\section*{Kerr phase under two-photon absorption in a GaAs guide}

\subsection*{The question and the conventions}

A single wave of vacuum wavelength $\lambda$ enters a guide of length $L$ with intensity $I_0$. How large is the phase that it gains through its own intensity?

The field varies as $A(z)\,e^{i(\kappa z-\omega t)}$, where $\kappa$ is the propagation constant at low intensity. The amplitude is normalised so that $|A|^2=I$, the intensity. The refractive index is $n_0+n_2I$ with $n_2>0$, and $k_0=2\pi/\lambda$. The nonlinear phase $\phi$ is the phase of $A$, set to zero at the input, so
\begin{equation}
\frac{d\phi}{dz}=k_0n_2I .
\label{eq:phase}
\end{equation}
The loss coefficients $a>0$ and $b>0$ are defined by the intensity:
\begin{equation}
\frac{dI}{dz}=-aI-bI^2 .
\label{eq:def}
\end{equation}
Here $a$ describes linear loss and $b$ two-photon absorption. The model takes a uniform intensity over the guide's cross-section, an instantaneous response and no dispersion. It leaves out the absorption and index change due to generated carriers, and absorption of three or more photons.

Two lengths are useful:
\begin{equation}
\ell(z)=\frac{1-e^{-az}}{a},\qquad L_{\mathrm{eff}}=\ell(L).
\label{eq:leff}
\end{equation}

\textbf{Stop and predict.} At 1550 nm, can one photon lift an electron across the gap of GaAs? Can two?

The photon energy is $hc/\lambda=$ 0.800 eV. The gap at 300 K is 1.42 eV (compiled value, Wing 2021). One photon falls short of the gap, while two together carry 1.60 eV and exceed it. Energy conservation therefore permits band-to-band absorption of a pair, which is the process that $b$ describes.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its final formula.} Read it as a search for the faulty line.

The attempt starts from an equation for the amplitude, since the amplitude carries both phase and loss:
\begin{equation}
\frac{dA}{dz}=-\frac a2A+\left(ik_0n_2-b\right)|A|^2A
\qquad\mathrm{(wrong)} .
\label{eq:w1}
\end{equation}
Multiplying by $A^*$ and adding the complex conjugate gives the intensity equation of the attempt,
\begin{equation}
\frac{dI_w}{dz}=-aI_w-2bI_w^2
\qquad\mathrm{(wrong)} .
\label{eq:w2}
\end{equation}
Its solution with $I_w(0)=I_0$ is
\begin{equation}
I_w(z)=\frac{I_0e^{-az}}{1+2bI_0\,\ell(z)}
\qquad\mathrm{(wrong)} .
\label{eq:w3}
\end{equation}
Integrating $k_0n_2I_w$ over the guide yields
\begin{equation}
\phi_w=\frac{k_0n_2}{2b}\ln\left(1+2bI_0L_{\mathrm{eff}}\right)
\qquad\mathrm{(wrong)} .
\label{eq:w4}
\end{equation}
The attempt then reads its figure of merit from the prefactor $k_0n_2/(2b)=2\pi F_w$:
\begin{equation}
F_w=\frac{n_2}{2b\lambda}
\qquad\mathrm{(wrong)} .
\label{eq:w5}
\end{equation}

\subsection*{The symptom}

\textbf{Stop and predict.} Does the limit of low intensity expose the error?

It does not. To first order in $I_0$, equation (\ref{eq:w4}) gives $k_0n_2I_0L_{\mathrm{eff}}$, in which $b$ has cancelled. A test of the absorption needs a quantity in which $b$ survives.

Such a quantity is the reciprocal intensity. Divide the definition (\ref{eq:def}) by $-I^2$:
\begin{equation}
\frac{d}{dz}\frac1I-\frac aI=b .
\label{eq:test}
\end{equation}
Now apply the left side to the intensity (\ref{eq:w3}) of the attempt:
\begin{equation}
\frac{d}{dz}\frac1{I_w}-\frac a{I_w}=2b .
\label{eq:symptom}
\end{equation}
The answer implies twice the two-photon absorption that was put in. This contradiction is the symptom.

\subsection*{The faulty line}

\textbf{Stop and predict.} Which equation introduced the extra factor of 2?

The steps from (\ref{eq:w1}) to (\ref{eq:w5}) follow from one another. The fault lies in (\ref{eq:w1}) itself. There $b$ stands where a field coefficient belongs, although (\ref{eq:def}) defines it as an intensity coefficient.

The conversion follows from $I=A^*A$:
\begin{equation}
\frac{dI}{dz}=2\,\mathrm{Re}\left(A^*\frac{dA}{dz}\right).
\label{eq:conversion}
\end{equation}
A term $-b_f|A|^2A$ in the amplitude equation thus removes $2b_fI^2$ from the intensity per unit length. Comparison with (\ref{eq:def}) gives $b_f=b/2$. The linear term of (\ref{eq:w1}) already had its factor of one half; the two-photon term lacked it.

\subsection*{The mended derivation}

With both coefficients converted, the amplitude obeys
\begin{equation}
\frac{dA}{dz}=-\frac a2A+\left(ik_0n_2-\frac b2\right)|A|^2A .
\label{eq:m1}
\end{equation}
By (\ref{eq:conversion}), its real part restores (\ref{eq:def}); its imaginary part gives (\ref{eq:phase}).

\textbf{Stop and predict.} Which substitution turns the nonlinear equation (\ref{eq:def}) into a linear one?

Set $u=1/I$. Then (\ref{eq:test}) reads $du/dz=au+b$. With $u(0)=1/I_0$ the solution is
\begin{equation}
u(z)=e^{az}\left[\frac1{I_0}+b\,\ell(z)\right],
\label{eq:m2}
\end{equation}
and its reciprocal is the intensity
\begin{equation}
I(z)=\frac{I_0e^{-az}}{1+bI_0\,\ell(z)} .
\label{eq:m3}
\end{equation}

\textbf{Stop and predict.} How is the numerator of (\ref{eq:m3}) related to the derivative of its denominator?

Call the denominator $D(z)$. Since $d\ell/dz=e^{-az}$, its derivative is $D'=bI_0e^{-az}$. The intensity is therefore $I=D'/(bD)$, a logarithmic derivative. With $D(0)=1$, the integral of (\ref{eq:phase}) is
\begin{equation}
\phi=k_0n_2\int_0^LI\,dz
=\frac{k_0n_2}{b}\ln\left(1+bI_0L_{\mathrm{eff}}\right).
\label{eq:result}
\end{equation}

Introduce the dimensionless figure of merit and the saturation parameter,
\begin{equation}
F=\frac{n_2}{b\lambda},\qquad x=bI_0L_{\mathrm{eff}} .
\label{eq:fom}
\end{equation}
The result becomes $\phi=2\pi F\ln(1+x)$.

\textbf{Stop and predict.} Is the growth with intensity logarithmic from the start?

Differentiate with respect to the logarithm of the input intensity:
\begin{equation}
\frac{d\phi}{d\ln I_0}=2\pi F\,\frac{x}{1+x} .
\label{eq:slope}
\end{equation}
For $x\ll1$ the phase is linear in intensity, $\phi\simeq k_0n_2I_0L_{\mathrm{eff}}$. At $x=1$ the slope (\ref{eq:slope}) has reached half its limit. For $x\gg1$ it tends to $2\pi F$, and the growth is logarithmic. In that regime
\begin{equation}
\phi\simeq2\pi F\ln\left(bI_0L_{\mathrm{eff}}\right),
\label{eq:asymptote}
\end{equation}
so the length and the linear loss shift the curve, while $F$ sets its slope.

The factor of 2 in the attempt can now be placed. Written with the field coefficient, the same figure of merit is $F=n_2/(2b_f\lambda)$. Putting the intensity coefficient $b$ in place of $b_f$ there produces (\ref{eq:w5}), which is half of $F$.

\subsection*{The size of the error}

Take a model GaAs guide of length 10 mm at 1550 nm. Its assumed parameters are $n_2=$ 20 nm$^2$/W, $b=$ 0.1 nm/W and $a=$ 0.5 cm$^{-1}$. The numbers below belong to this model. They give
\[
L_{\mathrm{eff}}=\mbox{7.87 mm},\qquad F=\mbox{0.129},\qquad F_w=\mbox{0.0645} .
\]

\textbf{Stop and predict.} The wrong figure of merit is half the right one. Is the wrong phase also half the right phase?

The ratio of the two phases is
\begin{equation}
\frac{\phi_w}{\phi}=\frac{\ln(1+2x)}{2\ln(1+x)} .
\label{eq:ratio}
\end{equation}
For $x>0$ the inequalities $1+x<1+2x<(1+x)^2$ hold, so the ratio lies between one half and 1. It tends to 1 for $x\to0$ and to one half for $x\to\infty$. The doubled absorption inside the logarithm offsets part of the halved prefactor.

The table evaluates both formulas at four input intensities. The last column is the deficit $1-\phi_w/\phi$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$I_0$ (W/$\mu$m$^2$) & $x$ & $\phi$ (rad) & $\phi_w$ (rad) & deficit (\%) \\
\hline
0.1 & 0.0787 & 0.0614 & 0.0593 & 3.52 \\
1 & 0.787 & 0.471 & 0.383 & 18.6 \\
10 & 7.87 & 1.77 & 1.14 & 35.5 \\
100 & 78.7 & 3.55 & 2.05 & 42.2 \\
\hline
\end{tabular}
\end{center}

The deficit rises from row to row. At 10 W/$\mu$m$^2$ the slip lowers the phase by 0.627 rad, or 35.5 per cent. It also lowers the predicted output intensity from 0.684 to 0.362 W/$\mu$m$^2$.

The correct column shows the saturation as well. The last tenfold step in intensity adds 1.78 rad. The limiting gain for a tenfold step is $2\pi F\ln10=$ 1.87 rad.

\textbf{Stop and predict.} Suppose the wrong formula is used to choose the input intensity for a required phase. Will the chosen intensity be too low or too high?

Let $x$ be the value that gives the required phase, and $x_w$ the value chosen with the wrong formula. Equating the two expressions gives $1+2x_w=(1+x)^2$, hence
\begin{equation}
x_w=x+\frac{x^2}{2},\qquad
\frac{I_{0,w}}{I_0}=1+\frac x2 .
\label{eq:design}
\end{equation}
The choice is too high. For the phase of 1.77 rad, which needs 10 W/$\mu$m$^2$, the wrong formula asks for 49.3 W/$\mu$m$^2$, larger by a factor of 4.93. By (\ref{eq:result}), that input produces 2.99 rad instead of the required 1.77 rad.

The curve of the wrong formula runs below the correct one and meets the required phase, the horizontal line at 1.77 rad, only at a higher input intensity. Both phases are plotted against $I_0$ for the model guide, with $\lambda=$ 1550 nm, $L=$ 10 mm, $n_2=$ 20 nm$^2$/W, $b=$ 0.1 nm/W and $a=$ 0.5 cm$^{-1}$ held fixed. The vertical lines mark the two choices of intensity, 10 and 49.3 W/$\mu$m$^2$.

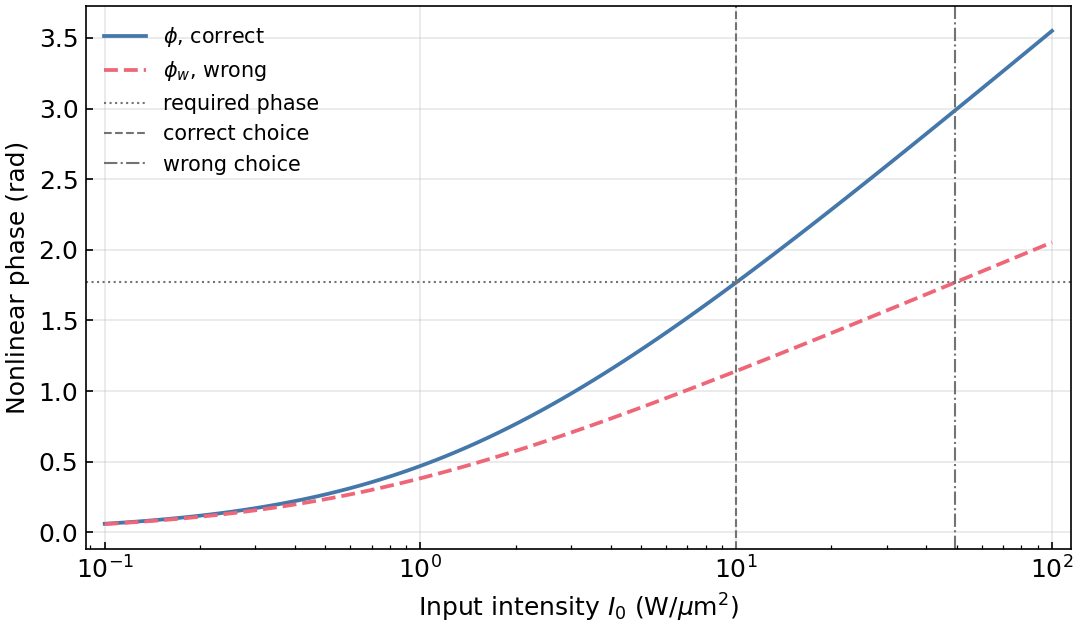

